# Notes on a slow charge detector beside a dot

I label the charge of the dot by $s$, with $s=0$ for empty and $s=1$ for occupied by one electron. The dot fills at rate $a$ ($0\to1$) and empties at rate $b$ ($1\to0$). Both are constants, so the true dwell times are exponential with means $1/a$ and $1/b$. The detector record $d$ also takes the values 0 and 1. Whenever $d\neq s$, the record flips to the value of $s$ at rate $D$. When $d=s$ it stays put, so there are no false flips. The detector doesn't act back on the dot. I write

$$S=a+b,\qquad K=a+b+D,$$

and define the apparent rates $a^*$ and $b^*$ as the inverse mean dwell times of the record in 0 and in 1. All rates are probabilities per unit time, without a factor $2\pi$.

## Problem 1: What does a bandwidth say about D?

Take an arbitrary prescribed charge history $s(t)$ and average the record over the detector's random delays. Find the equation of motion of this average, and relate $D$ to the frequency $f_B$ at which the power response has dropped to one half.

**Solution.** Let $p(t)$ be the probability that $d=1$ for the prescribed $s(t)$. A record at 0 flips up at rate $Ds$, which vanishes when the dot is empty. A record at 1 flips down at rate $D(1-s)$. Therefore

$$\dot p = Ds(1-p)-D(1-s)p = D(s-p).$$

The products $sp$ cancel, so the average record is a linear function of the charge history. It is the output of a filter with a single relaxation rate $D$ and impulse response $De^{-Dt}$. For a component of $s$ that varies as $e^{i\omega t}$ the response is

$$H(\omega)=\int_0^\infty De^{-Dt}e^{-i\omega t}\,dt=\frac{D}{D+i\omega},\qquad |H|^2=\frac{D^2}{D^2+\omega^2}.$$

The power response equals one half at $\omega=D$. With $\omega=2\pi f$ this gives

$$D=2\pi f_B .$$

This is my convention for turning a bandwidth into a follower rate: the average record of the Poisson follower matches a one-pole low-pass filter with half-power frequency $f_B$.

## Problem 2: How long does the record stay in 0?

The record has just flipped from 1 to 0. Find the mean time until it flips back, counting every true excursion of the dot that the detector misses.

**Solution.** I follow the pair $(s,d)$. A flip of the record to 0 requires $s=0$ at that moment, so each recorded interval in 0 begins in $(0,0)$. From there the pair has these moves:

- $(0,0)\to(1,0)$ at rate $a$: the dot fills and the record lags.
- $(1,0)\to(0,0)$ at rate $b$: the dot empties again and the excursion is missed.
- $(1,0)\to(1,1)$ at rate $D$: the record catches up and the interval ends.

Let $T_0$ be the mean remaining time from $(0,0)$ and $T_1$ the mean remaining time from $(1,0)$. Conditioning on the first move gives

$$T_0=\frac1a+T_1,\qquad T_1=\frac{1}{b+D}+\frac{b}{b+D}\,T_0 .$$

I insert the second equation into the first and collect $T_0$:

$$T_0\,\frac{D}{b+D}=\frac1a+\frac1{b+D}=\frac{a+b+D}{a(b+D)} .$$

Multiplication by $(b+D)/D$ yields

$$T_0=\frac{a+b+D}{aD},\qquad a^*=\frac1{T_0}=\frac{aD}{a+b+D}.$$

The same result follows from counting attempts. Each visit to $(1,0)$ ends in a recorded flip with probability $q=D/(b+D)$, so the mean number of visits is $1/q$. The holding time in $(1,0)$ has mean $1/(b+D)$ whichever way the visit ends, because the two competing exits have constant rates. Hence

$$T_0=\frac1q\left(\frac1a+\frac1{b+D}\right)=\frac{b+D}{aD}+\frac1D .$$

The first term is what I'd get by thinning the filling events with the factor $q$ alone. The second term is the total time per recorded interval during which the record disagrees with the dot. Without it the apparent filling rate would be $aD/(b+D)$ and the apparent emptying rate $bD/(a+D)$. Their ratio would then depend on $D$ for $a\neq b$. The lag time removes that dependence, as the next problem shows.

## Problem 3: Is the ratio preserved, and how many cycles are lost?

Find $b^*$ and the ratio $a^*/b^*$. Then check the mean dwell time independently through the stationary state of the four pairs $(s,d)$, and find the number of recorded cycles per true cycle.

**Solution.** The rules are unchanged when the labels 0 and 1 are swapped together with $a$ and $b$. The sum $a+b+D$ is unaffected by the swap, so

$$b^*=\frac{bD}{a+b+D},\qquad \frac{a^*}{b^*}=\frac ab .$$

For the independent check I write $\pi_{sd}$ for the stationary probabilities. The charge alone has $\langle s\rangle=a/(a+b)$. In the stationary state, the average of the equation of motion from Problem 1 over charge histories gives $\langle d\rangle=\langle s\rangle$. The record is therefore at 0 for the fraction

$$\pi_{00}+\pi_{10}=\frac{b}{a+b}.$$

The pair $(1,0)$ is entered from $(0,0)$ at rate $a$ and left at total rate $b+D$. Balance requires $a\pi_{00}=(b+D)\pi_{10}$. Together with the sum above,

$$\pi_{10}=\frac{a}{a+b+D}\,\frac{b}{a+b}.$$

The number of upward flips of the record per unit time is

$$J^*=D\pi_{10}=\frac{ab}{a+b}\,\frac{D}{a+b+D}.$$

Each recorded cycle contains one interval in 0, so the mean length of that interval is the time fraction divided by the cycle rate:

$$\frac{b/(a+b)}{J^*}=\frac{a+b+D}{aD}.$$

This agrees with $T_0$. The true cycle has mean length $1/a+1/b$, so its rate is $J=ab/(a+b)$. The ratio of recorded to true cycles is

$$\eta=\frac{J^*}{J}=\frac{D}{a+b+D},\qquad a^*=\eta a,\quad b^*=\eta b .$$

One common factor reduces both rates. For $D\to\infty$ at fixed $a$ and $b$ it tends to 1 and the true rates return. If instead $a$ and $b$ grow together at fixed ratio and fixed $D$, then $a^*\to aD/(a+b)$ and $a^*+b^*\to D$. In that limit the record keeps the ratio of the rates and loses their scale.

## Problem 4: What does the histogram of recorded dwell times look like?

Find the probability density of a recorded interval in 0. Decide whether the slope of its late tail may replace the inverse mean.

**Solution.** Let $u(t)$ and $v(t)$ be the probabilities that the interval is still running at time $t$ and that the pair is in $(0,0)$ or $(1,0)$, respectively. They obey

$$\dot u=-au+bv,\qquad \dot v=au-(b+D)v,\qquad u(0)=1,\quad v(0)=0 .$$

Elimination of $u$ gives

$$\ddot v+K\dot v+aD\,v=0,\qquad \dot v(0)=a .$$

The decay rates are the roots of $\lambda^2-K\lambda+aD=0$,

$$\lambda_\pm=\frac{K\pm\sqrt{K^2-4aD}}{2}.$$

They are real and distinct because $K^2-4aD=(a+b-D)^2+4bD>0$. The interval ends at rate $D$ out of $(1,0)$, so its density is

$$w(t)=Dv(t)=\frac{aD}{\lambda_+-\lambda_-}\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right).$$

This is the density of a sum of two independent exponential times with rates $\lambda_-$ and $\lambda_+$. It starts from zero at $t=0$. Its mean is

$$\frac1{\lambda_-}+\frac1{\lambda_+}=\frac{K}{aD},$$

in agreement with Problem 2. The variance is the sum of the two separate variances:

$$\frac1{\lambda_-^2}+\frac1{\lambda_+^2}=\frac{K^2-2aD}{(aD)^2}.$$

Division by the squared mean gives the squared relative spread

$$c_0^2=1-\frac{2aD}{K^2}.$$

An exponential distribution has the value 1 here. Since $K^2>4aD$, the recorded intervals satisfy $\tfrac12<c_0^2<1$.

The late tail decays at $\lambda_-$. From $1/a^*=1/\lambda_-+1/\lambda_+$ I read off $\lambda_->a^*$, so the tail slope is not the apparent rate defined above. For the intervals in 1 the slow root $\mu_-$ follows by replacing $aD$ with $bD$. Rationalising both roots gives

$$\frac{\lambda_-}{\mu_-}=\frac ab\;\frac{K+\sqrt{K^2-4bD}}{K+\sqrt{K^2-4aD}} .$$

For $a<b$ the last fraction is below 1, and for $a>b$ it is above 1. Tail slopes therefore exaggerate the asymmetry of the two rates. The preserved ratio belongs to the mean dwell times, and those are what I take from the record.

## Problem 5: How do I get back to the true rates?

Invert the two formulas for known $D$. Find how an error in the measured dwell times and an error in $D$ enter the result.

**Solution.** I set $S^*=a^*+b^*$. Adding the apparent rates gives

$$S^*=\frac{SD}{S+D},\qquad D-S^*=\frac{D^2}{S+D}.$$

The second relation shows that $S^*<D$ for all finite positive rates. It also gives $\eta=(D-S^*)/D$. Division of the apparent rates by $\eta$ yields

$$a=\frac{a^*D}{D-a^*-b^*},\qquad b=\frac{b^*D}{D-a^*-b^*}.$$

A record with $a^*+b^*\ge D$ has no solution with finite positive rates and contradicts the model.

For a small common relative error of both apparent rates I differentiate $S=S^*D/(D-S^*)$ at fixed $D$:

$$\frac{d\ln S}{d\ln S^*}=\frac{D}{D-S^*}=1+\frac SD .$$

The relative error grows by the factor $1/\eta$. For an error in $D$ at fixed apparent rates,

$$\frac{\partial\ln a}{\partial\ln D}=1-\frac{D}{D-S^*}=-\frac SD .$$

An overestimated follower rate therefore gives true rates that are too small. The ratio $a/b$ is free of $D$ and doesn't inherit this error.

## Problem 6: A silicon MOS dot watched by an SET

The SET has a bandwidth of 10 kHz, understood as the half-power frequency of Problem 1. The dot exchanges one electron with a lead. The given mean dwell times of the record are 0.1 ms for the empty dot and 0.05 ms for the occupied dot. Find the true rates and the fraction of cycles recorded.

**Solution.** The follower rate is $D=2\pi f_B=$ 6.28 × 10⁴ s⁻¹. The inverse mean dwell times are $a^*=$ 10000 s⁻¹ and $b^*=$ 20000 s⁻¹. Their sum lies below $D$, so the inversion has a solution. It lies above $f_B$ itself, so leaving out the factor $2\pi$ would have made this record incompatible with the model.

The fraction of cycles recorded is

$$\eta=1-\frac{a^*+b^*}{D},$$

which evaluates to 0.523. Division by $\eta$ gives the true rates:

| Quantity | Dot filling | Dot emptying |
|---|---|---|
| Apparent rate (s⁻¹) | 10000 | 20000 |
| True rate (s⁻¹) | 1.91 × 10⁴ | 3.83 × 10⁴ |
| Tail slope of the histogram (s⁻¹) | 1.10 × 10⁴ | 2.53 × 10⁴ |

The ratio of filling to emptying rate is 0.500 for the true rates and 0.500 for the apparent ones. The tail slopes would give 0.434, which is smaller, as Problem 4 requires for $a<b$. The predicted squared relative spread of the empty intervals is 0.834, and a recorded histogram can be tested against this number.

The plot below shows the density $w(t)$ of the recorded empty intervals for this dot at a bandwidth of 10 kHz, together with an exponential density of the same mean, 0.1 ms, and the density $ae^{-at}$ of the true empty dwell times. The recorded density starts from zero and passes through a maximum, whereas both exponentials are largest at $t=0$. The true density falls off faster than the recorded one at late times.

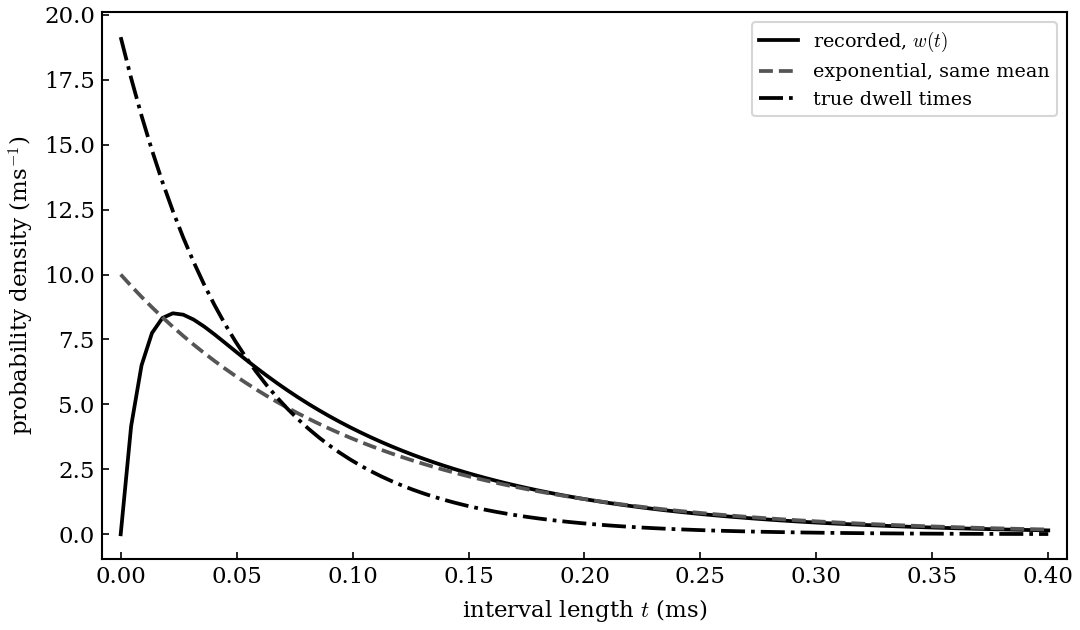

The error factors of Problem 5 follow from the same values. A common small relative error of the apparent rates is multiplied by 1.91. A small relative error of $D$ enters the true rates with the factor −0.914.

## Problem 7: From the record to the spin readout

The record of Problem 6 was taken at zero magnetic field. One orbital and valley level takes part, it has two spin states, and double occupation is excluded. The lead is in equilibrium at an assumed electron temperature of 0.1 K. I assume a tunnel rate $\Gamma$ per spin channel that depends neither on energy, nor on spin, nor on magnetic field.

Find the position of the dot level and $\Gamma$. Then apply a field and move the dot to the read position: the lead states are empty at the upper spin level and filled at the lower one. Find the probability that the SET records the departure of an upper-spin electron, and the bandwidth that would raise this probability to 0.95.

**Solution.** Let $\varepsilon$ be the dot level measured from the Fermi level of the lead, and $f=1/(e^{\varepsilon/k_BT}+1)$ the occupation of the lead states at that energy. An empty dot can be filled through two spin channels. An occupied dot holds one electron, which leaves through its own channel. Thus

$$a=2\Gamma f,\qquad b=\Gamma(1-f).$$

Both spin states empty at the same rate, so the charge alone is a two-state process with constant rates, as the earlier problems require. With $f/(1-f)=e^{-\varepsilon/k_BT}$,

$$\varepsilon=k_BT\ln\frac{2b}{a}=k_BT\ln\frac{2b^*}{a^*},\qquad \Gamma=b+\frac a2 .$$

The level position needs no bandwidth correction, because it depends on the preserved ratio. It comes out at 0.0119 meV above the Fermi level. The tunnel rate does need the correction: $\Gamma=$ 4.78 × 10⁴ s⁻¹, against 25000 s⁻¹ from the apparent rates.

In the read position an upper-spin electron leaves, and the empty dot is refilled by a lower-spin electron at rate $\Gamma$. That electron can't leave, so the detector has a single empty interval to catch. I start the clock at the departure, with the record at 1. The departure is recorded if the SET flips before the refill:

$$P=\int_0^\infty De^{-Dt}e^{-\Gamma t}\,dt=\frac{D}{D+\Gamma}.$$

For the model dot $P=$ 0.568. Had I inserted the uncorrected tunnel rate, I would have obtained 0.715 and overstated the readout.

Solving $P=D/(D+\Gamma)$ for $D$ and using $D=2\pi f_B$ gives the required bandwidth

$$f_B=\frac{\Gamma}{2\pi}\,\frac{P}{1-P}.$$

For the target of 0.95 this is 145 kHz. At fixed bandwidth the same target can be reached by lowering the tunnel rate to $\Gamma=D(1-P)/P=$ 3310 s⁻¹.

Initialisation responds differently. An upper-spin electron is replaced by a lower-spin one whether or not the SET catches the empty interval, and a lower-spin electron stays. After a wait long compared with $1/\Gamma$, the dot is in the lower spin state in both cases. Under these premises the finite bandwidth removes information about the initial spin and leaves the prepared state unchanged.